A nonpolar solvent lowers each level of a nonpolar atom by an energy proportional to its dispersion coefficient $C_6$. At separations without charge overlap, an absorption line $g\to e$ shifts red when $C_6^e>C_6^g$. Let the solvent have one excitation energy $\varepsilon$ and static polarizability $\alpha$, and let $S_{ge}$ be the squared transition dipole from $g$.

Start with the dashed and dark grey curves in (a). Exciting the solvent costs $\varepsilon+\omega_0$ if the atom goes up, but only $\varepsilon-\omega_0$ if it comes down, so $e$ is favoured. Now make $e$ threefold: each sublevel keeps a third of the strength, and the yellow curve drops to the solid one. Left of its crossing with the grey curve, the line shifts blue.

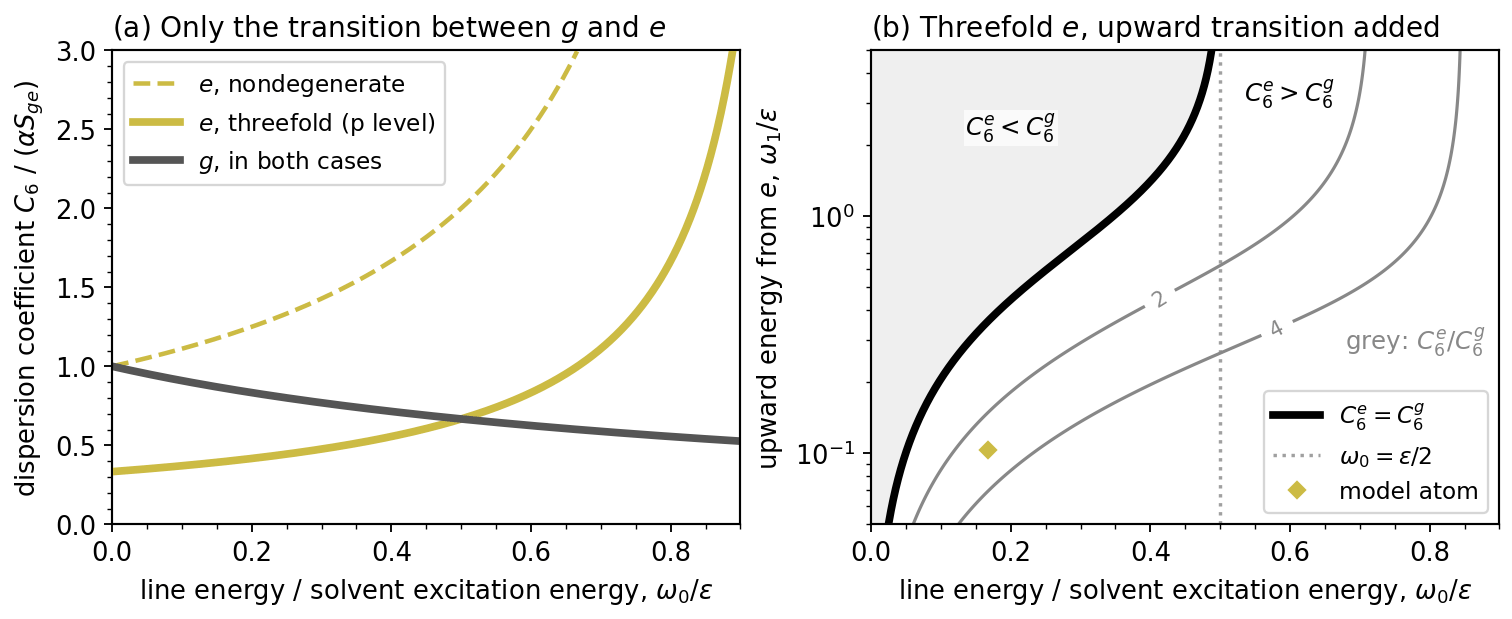

Panel (b) adds the upward transitions from $e$, gathered at one energy $\omega_1$, with all of $g$'s oscillator strength in the line. The sum rule fixes $\omega_1S_{\rm up}$, so a low $\omega_1$ means a large squared dipole $S_{\rm up}$. For high $\omega_1$ this contribution fades, and the black boundary approaches the crossing from (a).

Go straight up from the diamond, a one-electron model atom, to the black curve: $\omega_1$ must grow roughly 3.5-fold before the shift changes sign. Nearby higher levels, not the line itself, decide this atom's colour shift.